Hydrogen arrival fraction after release at the anode

Hydrogen is released at the anode side of a nitrided SiO₂ film and diffuses towards the cathode. Capture sites fill the film, and an atom caught by one of them stays there. What fraction of the released atoms reaches the cathode?

The model and its conventions

The anode plane is x = 0 and the cathode plane is x = d. Mobile hydrogen has a constant diffusion coefficient D and no drift. A mobile atom is captured with the constant probability per unit time 1/τ, so τ is its mean time to capture in an unbounded film. If the empty sites have density N and capture coefficient k, then 1/τ = kN, and N is taken as uniform and constant in time.

The anode is reflecting: an atom that returns to x = 0 goes back into the film. The cathode is absorbing: an atom that reaches x = d leaves the mobile population. Release takes place at x = 0, at the steady rate S per unit area. The arrival fraction P is the flux into the cathode divided by S.

The result to be derived is

P = 1/cosh(d/L), with L = √(Dτ).

Derivation 1: balance of fluxes

Let n(x) be the steady concentration of mobile hydrogen. Its flux, counted positive towards the cathode, is J = −D dn/dx.

Pause and predict: how does J change across a thin slice in which atoms are captured?

In the steady state the flux lost between x and x + dx equals the capture in the slice, so dJ/dx = −n/τ. Inserting J gives

D d²n/dx² = n/τ, or d²n/dx² = n/L².

Pause and predict: what are the two boundary conditions?

At the cathode, absorption sets n(d) = 0. At the anode, reflection returns every atom that comes back, so the net flux entering the film is the release rate: J(0) = S.

The general solution can be written with the distance from the cathode as its argument:

n(x) = A sinh[(d − x)/L] + B cosh[(d − x)/L].

At x = d the first term vanishes and the second equals B, so B = 0. Differentiating the remaining term gives

J(x) = (DA/L) cosh[(d − x)/L].

The anode condition J(0) = S fixes the amplitude:

A = SL/[D cosh(d/L)].

Pause and predict: which value of J do you need now?

The arrival flux is J(d). Since cosh 0 = 1,

J(d) = DA/L = S/cosh(d/L).

Division by S gives P = 1/cosh(d/L).

The captured flux provides a check. Integrating n/τ over the film gives

(AL/τ)[cosh(d/L) − 1] = S[1 − 1/cosh(d/L)],

where L² = Dτ was used. Captured and arriving fluxes add up to S.

Derivation 2: the path of one atom

This route follows a single atom and solves no differential equation. Give the atom a capture clock that rings at a random time with probability density e^(−t/τ)/τ, independent of its path. The atom arrives if its path reaches the cathode before the clock rings.

Step 1. Remove the boundaries. Let X(t) be a free Brownian path on the whole line with X(0) = 0 and variance 2Dt. Let q(a) be the probability that it reaches the level a > 0 before the clock rings.

Pause and predict: how is q(a + b) related to q(a) and q(b)?

A continuous path to a + b must first pass a. From that moment the path starts afresh, and the exponential clock has no memory of the time already spent. Hence

q(a + b) = q(a) q(b).

Reaching a farther level requires reaching every nearer one, so q does not increase with a. A non-increasing function with this product property, other than the constants 0 and 1, has the form q(a) = e^(−κa) with κ > 0.

Step 2. Find κ. By the reflection principle for driftless Brownian motion, the probability of having reached a by time t is twice the probability that X(t) > a. With erfc(u) = (2/√π) ∫ e^(−v²) dv, taken from u to ∞, this is

Prob(a reached by t) = erfc[a/√(4Dt)].

Averaging over the ringing time gives

q(a) = ∫₀^∞ (dt/τ) e^(−t/τ) erfc[a/√(4Dt)].

Pause and predict: can κ be found without evaluating this integral for each a?

Integrate q over all a instead. The exponential form gives 1/κ. On the other side the integrand is nonnegative, so the order of integration may be exchanged. Since ∫₀^∞ erfc(u) du = 1/√π, the integral over a gives 2√(Dt/π), and

1/κ = ∫₀^∞ (dt/τ) e^(−t/τ) 2√(Dt/π) = 2√(Dτ/π) Γ(3/2).

With Γ(3/2) = √π/2 this becomes 1/κ = √(Dτ) = L. The value is finite and positive, which excludes the two constant cases. Therefore q(a) = e^(−a/L).

Step 3. Restore the reflecting anode. Folding the free line at x = 0 turns X(t) into |X(t)|, which is the path of an atom with a reflecting wall at 0. The atom reaches the cathode when the free path first touches +d or −d. Thus P is the probability that either level is touched before the clock rings.

Pause and predict: the free path reaches +d before ringing with probability q(d). In which two ways can this happen?

Either +d is touched before −d, or −d is touched first and the path then covers the distance 2d to +d. By symmetry each level is the first one touched with probability P/2. Hence

q(d) = (P/2)[1 + q(2d)].

Inserting q(a) = e^(−a/L) and solving for P gives

P = 2e^(−d/L)/[1 + e^(−2d/L)] = 2/[e^(d/L) + e^(−d/L)] = 1/cosh(d/L).

Step 4. Return to the steady flux. Let g(s) be the probability density of arrival, uncaptured, at a time s after release. Atoms arriving now were released at all earlier times, so the arrival flux is S ∫₀^∞ g(s) ds = SP. The single-atom probability is therefore the steady flux fraction.

Using the result

Consider a model film with thickness d = 3 nm, an assumed D = 10⁻¹² cm²/s and an assumed τ = 0.04 s. Then L = 2 nm and d/L = 1.50, so the arrival fraction is P = 0.425. The captured fraction is 1 − P = 0.575.

Pause and predict: if the film is made twice as thick, is the new fraction P²?

Because cosh(2u) = 2cosh²u − 1, the new fraction is P²/(2 − P²). Since P < 1 for d > 0, the denominator exceeds 1 and the result is smaller than P². In the model film it is 0.0993, compared with P² = 0.181. The second half of the thick film has no reflecting wall at its entrance: an atom can wander back into the first half and be captured there.

Pause and predict: what happens if the density of empty sites is doubled at the original thickness?

Since 1/τ = kN, the capture time is halved and L is divided by √2. The fraction becomes 1/cosh(√2 d/L), which is 0.236 in the model film.

Two limits show the role of d/L. Expansion for small d/L gives P ≈ 1 − d²/(2L²), so the captured fraction starts quadratically in the thickness. For large d/L the fraction tends to 2e^(−d/L). This is twice q(d), the value for a free line without the reflecting anode.

The probability of arrival before capture is plotted on a logarithmic scale against d/L, for the film with its reflecting anode (P) and for the free line (q(d)), together with the limit 2e^(−d/L). P starts flat at 1, whereas q(d) falls exponentially from the outset. With growing d/L the curve of P merges with the limit, which runs parallel to q(d) at twice its value.

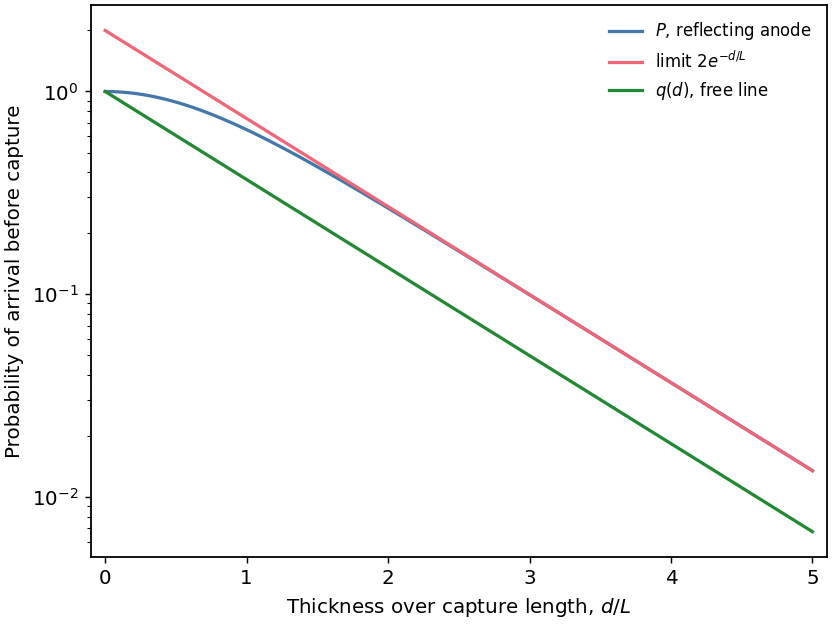

What each route assumes

Both routes assume constant D, no drift, irreversible capture at the uniform rate 1/τ, release at the anode plane, a reflecting anode and an absorbing cathode. Both take the density of empty sites as unchanged by the captured hydrogen.

Derivation 1 further assumes
• a continuous mean concentration n(x) that obeys Fick's law;
• a capture rate per unit volume proportional to n;
• a steady state, so that the flux lost in each slice equals the capture in it.

It needs no statement about the path of an individual atom.

Derivation 2 further assumes
• continuous Brownian paths that start afresh at each first passage;
• symmetry between steps to the left and to the right, used in the reflection principle and in the factor P/2;
• an exponential capture clock independent of the path;
• atoms that do not influence one another, so that their arrivals add.

It needs steady release in Step 4, where the probability is turned into a flux ratio. Steps 1 to 3 hold for an atom released at any time, so P is also the expected fraction of a short release pulse that eventually reaches the cathode.